The rigid-mode assumption in isotope shifts: ³⁴S in a model of SF₆

In the harmonic model, a heavier isotope lowers vibrational frequencies or leaves them unchanged. The first-order rule for the shift treats the mass change as infinitesimal, so that each mode keeps its shape. This tutorial locates that assumption, derives the first correction to it, and evaluates the correction for the modes ν₃ and ν₄ of an octahedral model molecule with the masses of SF₆.

1. Conventions and the result

The molecule has N atoms with masses m_a and vibrates harmonically about a stable minimum. K is the matrix of Cartesian force constants and M the diagonal matrix of masses. K is the same for all isotopes. The modes solve

K x = λ M x, with λ = (2πcν)²,

where ν is a wavenumber. The eigenvalues are numbered in ascending order, λ₁ ≤ λ₂ ≤ …, and include the zero eigenvalues of translation and rotation. Primes mark quantities after isotopic substitution.

With mass-weighted displacements l = M^(1/2) x the problem becomes H l = λ l, where H = M^(-1/2) K M^(-1/2). The eigenvectors l_k are real and orthonormal. The part of l_k that belongs to atom a is the three-component vector l_ak.

Three statements describe the effect of heavier masses:

(a) Rayleigh rule: no ordered eigenvalue rises, λ'_k ≤ λ_k.

(b) Interlacing: if one atom becomes heavier, then λ_(k-3) ≤ λ'_k ≤ λ_k for k > 3. Within a symmetry block in which that atom has n coordinates, k-3 is replaced by k-n, for k > n.

(c) First-order shift: dλ_k/λ_k = -Σ_a (dm_a/m_a) |l_ak|², for λ_k > 0. If λ_k is degenerate, the l_k are chosen so that the mass change does not couple them.

The eigenvectors form an orthogonal matrix, so each Cartesian coordinate of an atom contributes 1 to the sum of squares over all modes. Hence Σ_k |l_ak|² = 3 over all 3N modes, and the sum is n within a block.

2. The bounds do not need a small mass change

The minimax principle gives λ_k as follows. In each k-dimensional space of displacements, take the largest value of the quotient

Q(x) = (x·Kx)/(x·Mx).

Then λ_k is the smallest of these largest values. At a stable minimum x·Kx is never negative. Heavier masses enlarge the denominator, so no quotient rises, and statement (a) follows.

For the lower bound, take the space spanned by the k lowest modes of the heavier molecule. In it the new quotient does not exceed λ'_k. Now hold the substituted atom fixed. This imposes n conditions and leaves a space of dimension at least k-n. There the changed mass does not enter, so the old and new quotients agree, and the old quotient does not exceed λ'_k either. The minimax principle then gives λ_(k-n) ≤ λ'_k.

Neither argument limits the size of the mass change. The assumption examined here belongs to statement (c) alone.

3. Where the assumption enters

Let the mass of atom a change from m_a to m_a(1+ε_a). Collect the ε_a in a diagonal matrix E, with ε_a repeated for the three coordinates of atom a. Keep the old masses in the definition of l. The new problem is

H l' = λ' (1+E) l'.

Scale l' so that l_k·l' = 1, and take the scalar product of the equation with l_k. Since H is symmetric, the left side is λ_k. The result is

(λ_k - λ')/λ' = l_k·E l'.   (1)

No term has been dropped so far. The right side contains the new shape l', which is unknown. The first-order rule makes two replacements:

- l' becomes l_k: the mode keeps its old shape.
- λ' in the denominator becomes λ_k: the shift is measured against the old eigenvalue.

Both hold in the limit of an infinitesimal mass change. They turn equation (1) into statement (c). For a finite change, each replacement drops a term of second order in ε.

4. The first correction

Consider one substituted atom that has one coordinate in the symmetry block, so n = 1. Let s_j be the component of l_j on this coordinate, and call w_j = s_j² the weight of the atom in mode j. The weights in the block add up to 1. Write ε for the relative mass change of the atom. The eigenvalue λ_k is positive and differs from all others in the block.

Expand the new shape in the old modes:

l' = l_k + Σ_(j≠k) c_j l_j.

The scalar product of the new eigenvalue equation with l_j gives

(λ_j - λ') c_j = λ' l_j·E l'.

To first order, λ' on both sides becomes λ_k and l' on the right becomes l_k. This yields

c_j = -ε λ_k s_j s_k/(λ_k - λ_j).

These coefficients describe the change of shape that the first-order rule leaves out. Inserting them in equation (1) gives, to second order,

(λ_k - λ')/λ' = ε w_k [1 - ε Σ_(j≠k) w_j λ_k/(λ_k - λ_j)].

The left side equals λ_k/λ' - 1. Solving for λ' and keeping terms up to ε² gives

λ'/λ_k = 1 - ε w_k + ε² w_k R_k,   (2)

R_k = w_k + Σ_(j≠k) w_j λ_k/(λ_k - λ_j).

The first term of R_k comes from the denominator λ', the sum from the change of shape. Because the weights add up to 1, the same quantity can be written as

R_k = 1 + Σ_(j≠k) w_j λ_j/(λ_k - λ_j).   (3)

In this form a translation, with λ_j = 0, drops out.

Equation (3) fixes a sign. For the highest mode of a block every term of the sum is zero or positive, so R_k ≥ 1. To second order, the linear rule therefore overstates the drop of the highest eigenvalue whenever w_k > 0. For a lower mode the higher modes contribute negative terms, and R_k can have either sign.

A spectrum is read in wavenumbers, which go as the square root of λ. With √(1+δ) = 1 + δ/2 - δ²/8 to second order, equation (2) becomes

(ν' - ν)/ν = -ε w_k/2 + ε² w_k (R_k/2 - w_k/8).   (4)

The ratio of the second term to the first is

ρ_k = -ε (R_k - w_k/4).   (5)

A negative ρ_k means that the linear rule overstates the shift, a positive one that it understates it.

5. The block that contains ν₃ and ν₄

In an octahedral XY₆ molecule the central atom moves in the species F1u and in no other. Its three components, along x, y and z, are equivalent and do not couple. A substitution at the centre keeps the octahedral symmetry, so the z component is enough.

Its displacement patterns are unchanged by the rotations about z and the mirror planes through z that belong to the octahedron, and they reverse under inversion. Three coordinates, all along z, meet these conditions:

z: displacement of the sulfur atom
u: common displacement of the two axial fluorine atoms
v: common displacement of the four equatorial fluorine atoms

The energy does not change when the whole molecule is translated. It therefore depends on the differences u-z and v-z, and its general quadratic form is

V = ½A(u-z)² + ½B(v-z)² + C(u-z)(v-z).

The masses that go with z, u and v are m_S, 2m_F and 4m_F. One solution is the translation with λ₀ = 0. The other two are ν₃, the upper mode, and ν₄, the lower one. Their eigenvalues have the sum and product

λ₃ + λ₄ = A(1/m_S + 1/(2m_F)) + B(1/m_S + 1/(4m_F)) + 2C/m_S,

λ₃ λ₄ = (AB - C²) [1/(8m_F²) + 3/(4m_S m_F)].

They are the two roots of a quadratic equation. The same formulas with the mass of ³⁴S give λ'₃ and λ'₄ without any expansion in ε.

The weights of sulfur follow without eigenvectors. In a translation all atoms move equally, so

w₀ = m_S/(m_S + 6m_F).

The weights add up to 1, and the sum of w_j λ_j is the diagonal element of H for sulfur, h = (A+B+2C)/m_S. These two conditions give

w₃ = [h - λ₄(1-w₀)]/(λ₃-λ₄),
w₄ = [λ₃(1-w₀) - h]/(λ₃-λ₄).

For the two vibrations equation (3) becomes

R₃ = 1 + w₄ λ₄/(λ₃-λ₄),
R₄ = 1 - w₃ λ₃/(λ₃-λ₄).

6. How large the correction is

The masses are 31.97207 amu for ³²S, 33.96787 amu for ³⁴S and 18.99840 amu for ¹⁹F. The force constants are assumed: A = 1000 N/m, B = 850 N/m and C = −320 N/m. All frequencies, weights and shifts below are therefore results of this model, not measured properties of SF₆.

The relative mass change is ε = 0.06242. The model gives:

Mode ν₃
Wavenumber with ³²S: 949.2 cm⁻¹
Weight of sulfur w₃: 0.664
Factor R₃: 1.08
First-order shift: -19.67 cm⁻¹
Second-order term: 1.13 cm⁻¹
Shift from the full solution: -18.60 cm⁻¹

Mode ν₄
Wavenumber with ³²S: 614.8 cm⁻¹
Weight of sulfur w₄: 0.117
Factor R₄: −0.144
First-order shift: -2.247 cm⁻¹
Second-order term: -0.024 cm⁻¹
Shift from the full solution: -2.271 cm⁻¹

The translation carries the remaining weight, w₀ = 0.219.

For ν₃ the correction is 5.7 percent of the first-order shift and reduces its magnitude. For ν₄ it is 1.1 percent and increases the magnitude. In both modes the part that remains after the second-order term is less than a tenth of that term.

The opposite signs follow from R₃ and R₄. As the upper mode, ν₃ has R₃ above 1. For ν₄ the coupling to ν₃ subtracts more than 1, and R₄ is negative.

7. Two causes, separated by a change of variable

The correction depends on how the mass change is measured. Define the relative decrease of the inverse mass,

η = ε/(1+ε).

To second order ε = η + η². Inserting this in equation (2) gives

λ'/λ_k = 1 - η w_k + η² w_k (R_k - 1).   (6)

The 1 in R_k thus comes from the curvature of 1/m as a function of m. The rest, R_k - 1, comes from the mixing of vibrations. For the pair ν₃ and ν₄ the mixing terms in the eigenvalues themselves are

for λ₃: +η² w₃ w₄ λ₃ λ₄/(λ₃-λ₄)
for λ₄: -η² w₃ w₄ λ₃ λ₄/(λ₃-λ₄)

They are equal and opposite: mixing pushes the two eigenvalues apart.

The relative change of the eigenvalue, λ'/λ - 1, shows what this means for a linear estimate:

Mode ν₃
Linear in ε: −4.14 percent
Linear in η: −3.90 percent
Full solution: −3.88 percent

Mode ν₄
Linear in ε: −0.731 percent
Linear in η: −0.688 percent
Full solution: −0.737 percent

In this model the estimate linear in η lies closer to the full solution for ν₃, and the estimate linear in ε lies closer for ν₄. For ν₃ the curvature of 1/m makes up most of R₃, and the variable η removes it. For ν₄ curvature and mixing have opposite signs, and the variable η removes the part that offsets the mixing.

8. Consequences for reading a spectrum

Weights from shifts. The linear rule can be inverted to obtain the weight of sulfur from an observed shift:

w_k ≈ -2(ν'_k - ν_k)/(ε ν_k).

Take the full-solution shifts of the model as the readings. The inversion returns 0.628 for ν₃, where the model has 0.664, and 0.118 for ν₄, where the model has 0.117. The two estimates add up to 0.746, whereas the sum rule requires 1 - w₀ = 0.781. In this model the deficit comes from the finite mass change, since the harmonic force field is the same for both isotopes.

A criterion for the linear rule. If a relative error τ of the shift is acceptable, equation (5) gives the condition, to second order,

ε |R_k - w_k/4| < τ.

It uses the weights and eigenvalues of the unsubstituted molecule alone.

A limit set by interlacing. Sulfur has one coordinate in the block, so λ'₃ cannot fall below λ₄, however heavy the central atom becomes. The linear rule λ₃(1 - ε w₃) reaches λ₄ at

ε = (1 - λ₄/λ₃)/w₃,

which is 0.874 in the model. For any larger ε the linear rule contradicts statement (b).

The full solution flattens as ε grows and stays above the bound set by λ₄, while the linear rule runs straight through it at ε = 0.874. Both curves show λ'₃/λ₃ against the relative mass change of the central atom, counted from ³²S, with the fluorine mass and the force constants of the model held fixed.

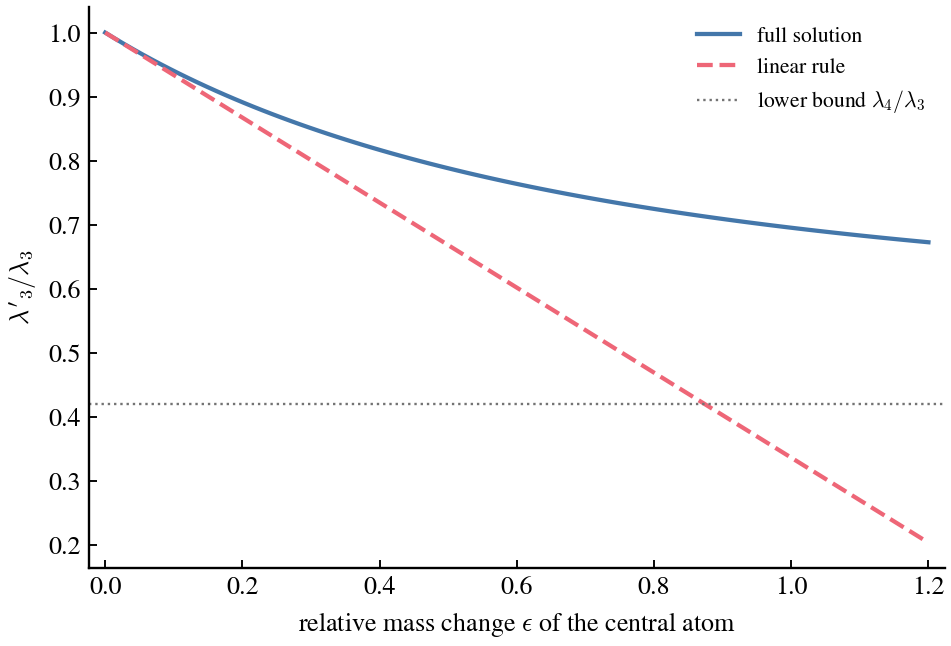

9. Worked problem: ³³S

Problem. Find the shift of ν₃ for ³³S, with a mass of 32.97146 amu, in the same model. How does the relative correction compare with that for ³⁴S?

Solution. The weight w₃ and the factor R₃ belong to the ³²S molecule and stay the same. The mass change is now ε = 0.03126. The first term of equation (4) gives -9.85 cm⁻¹ and the second 0.28 cm⁻¹, together -9.57 cm⁻¹. The full solution is -9.57 cm⁻¹.

By equation (5) the relative correction is proportional to ε. It is 2.9 percent for ³³S, against 5.7 percent for ³⁴S. The second-order term itself is proportional to ε², so its ratio between the two isotopes is the square of the ratio of their mass changes.